# Null Lagrangians and the saddle-splay constant from capillary tilts

## Model and data

A model nematic fills a long cylindrical capillary of radius $R$. Its director $\mathbf n$ is a unit vector field. We set the splay, twist and bend constants equal to $K>0$ and define the saddle-splay constant $K_{24}$ by the energy density

$$f=\frac K2\left[(\nabla\cdot\mathbf n)^2+|\nabla\times\mathbf n|^2\right]-\frac{K_{24}}2\,\nabla\cdot\left[\mathbf n\,(\nabla\cdot\mathbf n)+\mathbf n\times(\nabla\times\mathbf n)\right].\tag{1}$$

The wall adds an anchoring energy $\tfrac W2[1-(\mathbf n\cdot\mathbf e_r)^2]$ per area, with $W>0$. We take the director to minimise the total energy among the fields

$$\mathbf n=\sin\theta(r)\,\mathbf e_r+\cos\theta(r)\,\mathbf e_z,\qquad\theta(0)=0,$$

where $z$ runs along the axis. The wall tilt is $\alpha=\theta(R)$.

The following data were made for this exercise and rounded as readings are. Each tilt has an independent error of standard deviation $s_\alpha$ = 0.1°, rounding included. The radii count as error-free until the last section.

| Capillary $j$ | $R_j$ (nm) | $\alpha_j$ (degrees) |
|---|---|---|
| 1 | 400 | 77.5 |
| 2 | 500 | 79.6 |
| 3 | 700 | 82.5 |
| 4 | 1000 | 84.5 |
| 5 | 1500 | 86.4 |

All five capillaries share $K$, $K_{24}$ and $W$. **Find $k=K_{24}/K$ and $\ell=K/W$, with their errors.**

## Which Lagrangians leave no bulk equation

Let $\Omega\subset\mathbb R^d$ be open and star-shaped about the origin, let $u:\Omega\to\mathbb R^m$ be smooth, and write $F_{ia}=\partial_au_i$. Let $L(x,u,F)$ be smooth for $x\in\Omega$ and all $u$ and $F$. In this section repeated indices are summed, and $D_a$ is the total derivative with respect to $x_a$. We call $L$ a *null Lagrangian* if the Euler–Lagrange expression

$$E_i[u]=\frac{\partial L}{\partial u_i}-D_a\frac{\partial L}{\partial F_{ia}}$$

vanishes for every field $u$.

**Theorem 1.** $L$ is null if and only if $L=D_aP_a$ for some smooth $P(x,u,F)$.

*Proof.* If $L=D_aP_a$, the divergence theorem shows that a variation of compact support leaves the integral of $L$ unchanged. The fundamental lemma of the calculus of variations then gives $E_i=0$.

Conversely, the chain and product rules give

$$\frac{d}{dt}L(x,tu,tF)=u_iE_i[tu]+D_a\!\left[u_i\frac{\partial L}{\partial F_{ia}}(x,tu,tF)\right].$$

With $E_i=0$, integration from $t=0$ to $1$ makes $L-L(x,0,0)$ a divergence. Because $\Omega$ is star-shaped, we can also integrate $\frac{d}{dt}[t^dL(tx,0,0)]$, which makes $L(x,0,0)$ a divergence. Together these give $L=D_aP_a$ with

$$P_a=x_a\int_0^1t^{d-1}L(tx,0,0)\,dt+\int_0^1u_i\frac{\partial L}{\partial F_{ia}}(x,tu,tF)\,dt.$$

**Theorem 2.** A Lagrangian $L(F)$ is null if and only if it is an affine combination of the minors of $F$. For $m=d=3$,

$$L=C_0+A:F+B:\operatorname{cof}F+C_3\det F.\tag{2}$$

Here $\operatorname{cof}F$ is the matrix of signed $2\times2$ minors, $A:F=A_{ia}F_{ia}$, and the scalars $C_0,C_3$ and matrices $A,B$ are constant.

*Proof.* Put $H_{ia,jb}=\partial^2L/\partial F_{ia}\partial F_{jb}$, so that $E_i=-H_{ia,jb}\,\partial_a\partial_bu_j$. Quadratic fields let us choose $F$ and the second derivatives independently at a point. The latter are symmetric in $a,b$, so $L$ is null precisely when

$$H_{ia,jb}=-H_{ib,ja}.\tag{3}$$

Since $H_{ia,jb}=H_{jb,ia}$, the array $H$ is then antisymmetric in $i,j$ too. Differentiating further, each derivative of order $q\ge2$ is totally antisymmetric in its row indices and in its column indices. It vanishes for $q>\min(m,d)$, so $L$ is a polynomial. In its Taylor term of order $q$, the antisymmetry turns the product of $q$ entries of $F$ into $q\times q$ minors. Conversely, each minor satisfies (3), because a determinant is linear in each column and changes sign when two columns are exchanged.

## The forward problem

Take $u=\mathbf n$. Unit length gives $\mathbf n\times(\nabla\times\mathbf n)=-(\mathbf n\cdot\nabla)\mathbf n$, so the divergence in (1) equals

$$(\operatorname{tr}F)^2-\operatorname{tr}(F^2)=2\operatorname{tr}\operatorname{cof}F.$$

The saddle-splay term is therefore of the form (2), with $B$ equal to $-K_{24}$ times the identity and the other coefficients zero. It drops out of the bulk equation, and $K_{24}$ has to be inferred from the balance at the wall.

With $|\nabla\times\mathbf n|^2=F:F-\operatorname{tr}(F^2)$, the density becomes

$$f=\tfrac K2\,F:F+(K-K_{24})\operatorname{tr}\operatorname{cof}F.$$

For our fields $F:F=\theta'^2+\sin^2\theta/r^2$ and $\operatorname{tr}\operatorname{cof}F=(\sin^2\theta)'/2r$, where the prime means $d/dr$. The energy $\mathcal E$ per length, anchoring included, obeys

$$\frac{\mathcal E}{\pi K}=\int_0^R\left(r\theta'^2+\frac{\sin^2\theta}{r}\right)dr+(1-k)\sin^2\alpha+\frac R\ell\cos^2\alpha.$$

The integrand equals $(r\theta'-\sin\theta)^2/r+2\theta'\sin\theta$. At fixed $\alpha$ in $[0,\pi)$ the integral thus takes its least value, $2(1-\cos\alpha)$, when $r\theta'=\sin\theta$, that is, for

$$\tan\frac\theta2=\frac rR\tan\frac\alpha2.\tag{4}$$

What remains is

$$\frac{\mathcal E}{\pi K}=3-k-2\cos\alpha+\sigma\cos^2\alpha,\qquad\sigma=\frac R\ell+k-1.$$

For $\sigma\le1$ the minimum lies at $\alpha=0$. For $\sigma>1$ it lies at $\cos\alpha=1/\sigma$, so

$$\sec\alpha=\frac R\ell+k-1.\tag{5}$$

By (4), the interior profile contains no information beyond $\alpha$. One capillary therefore fixes the single combination $\sigma$, and separating $k$ from $\ell$ takes at least two radii.

## Inversion and random errors

Equation (5) makes $y_j=\sec\alpha_j$ a straight line in $R_j$, with slope $p=1/\ell$ and intercept $k-1$. We carry errors to first order, with angles in radians. The standard deviation of $y_j$ is then

$$s_j=\sec\alpha_j\tan\alpha_j\;s_\alpha.$$

We minimise $\chi^2=\sum_jw_j(y_j-pR_j-k+1)^2$ with the weights $w_j=1/s_j^2$ held fixed. Define

$$S=\sum_jw_j,\qquad\bar R=\frac1S\sum_jw_jR_j,\qquad V=\sum_jw_j(R_j-\bar R)^2.$$

Setting both derivatives of $\chi^2$ to zero gives

$$p=\sum_jh_jy_j,\qquad k=1+\sum_jg_jy_j,\qquad h_j=\frac{w_j(R_j-\bar R)}V,\qquad g_j=\frac{w_j}S-\bar Rh_j.\tag{6}$$

| $j$ | $y_j$ | $s_j$ | $g_j$ |
|---|---|---|---|
| 1 | 4.620 | 0.036 | 1.719 |
| 2 | 5.540 | 0.053 | 0.064 |
| 3 | 7.661 | 0.102 | -0.389 |
| 4 | 10.433 | 0.189 | -0.288 |
| 5 | 15.926 | 0.442 | -0.106 |

The estimates (6) are linear in the independent $y_j$, so their variances are $\sum_jh_j^2s_j^2$ and $\sum_jg_j^2s_j^2$, and their covariance is $\sum_jg_jh_js_j^2$. Using $\sum_jh_j=0$,

$$s_p^2=\frac1V,\qquad s_k^2=\frac1S+\frac{\bar R^2}V,\qquad\operatorname{cov}(k,p)=-\frac{\bar R}V,\qquad s_\ell=\ell^2s_p.$$

The data give $S$ = 1250, $\bar R$ = 470 nm and $V$ = 2.24 × 10⁷ nm². Hence, with errors of one standard deviation,

- $k$ = 1.62 ± 0.10,
- $\ell$ = 100.5 ± 2.1 nm.

The minimum of $\chi^2$ is 3.2 for three degrees of freedom. The fitted $\sigma$ exceeds 1 in every capillary, as (5) requires. The term $\bar R^2/V$, which comes from extrapolating to $R=0$, supplies 92 percent of the variance of $k$. The correlation coefficient of $k$ and $p$ is -0.96.

The plot below shows the five values $y_j=\sec\alpha_j$ against the radius, with the fitted line $\sigma=R/\ell+k-1$ for $k$ = 1.62 and $\ell$ = 100.5 nm. The line equals $\sec\alpha$ only for $\sigma\ge1$, and its intercept $k-1$ = 0.62 is reached by extrapolating from radii of 400 nm and more. A steeper line through the weighted centre of the data at $\bar R$ has a lower intercept, which is why $k$ and $p$ are anticorrelated.

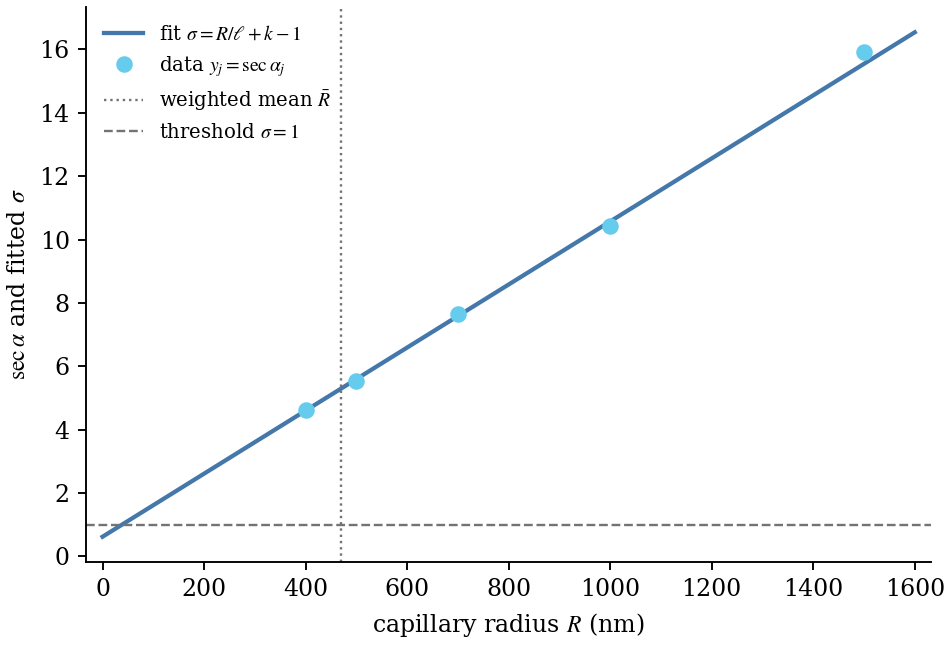

Multiplying $K$, $K_{24}$ and $W$ by a common factor leaves every tilt unchanged, so absolute values need one more input. With an assumed $K$ = 6.0 × 10⁻¹² N, the model has $K_{24}$ = 9.7 × 10⁻¹² N and $W$ = 6.0 × 10⁻⁵ J/m².

## Calibration errors

**Angle offset.** Adding a common offset $\delta$ to all tilts changes (6) by

$$\delta k=\delta\sum_jg_j\sec\alpha_j\tan\alpha_j.$$

An offset of 0.1° shifts $k$ by -0.075.

**Radius errors.** If a recorded radius is too large by $\delta R_j$, its point lies $p\,\delta R_j$ below the true line, so

$$\delta k=-p\sum_jg_j\,\delta R_j.$$

The definitions in (6) give $\sum_jg_jR_j=0$. A common scale error in the radii therefore rescales $\ell$ and leaves $k$ unchanged. Independent relative errors of standard deviation $\epsilon$ do not cancel: they give $k$ a further standard deviation $p\epsilon\,(\sum_jg_j^2R_j^2)^{1/2}$. For $\epsilon$ = 0.01 this is 0.081. If these errors are also independent of the tilt errors, the variances add, and the result becomes $k$ = 1.62 ± 0.13.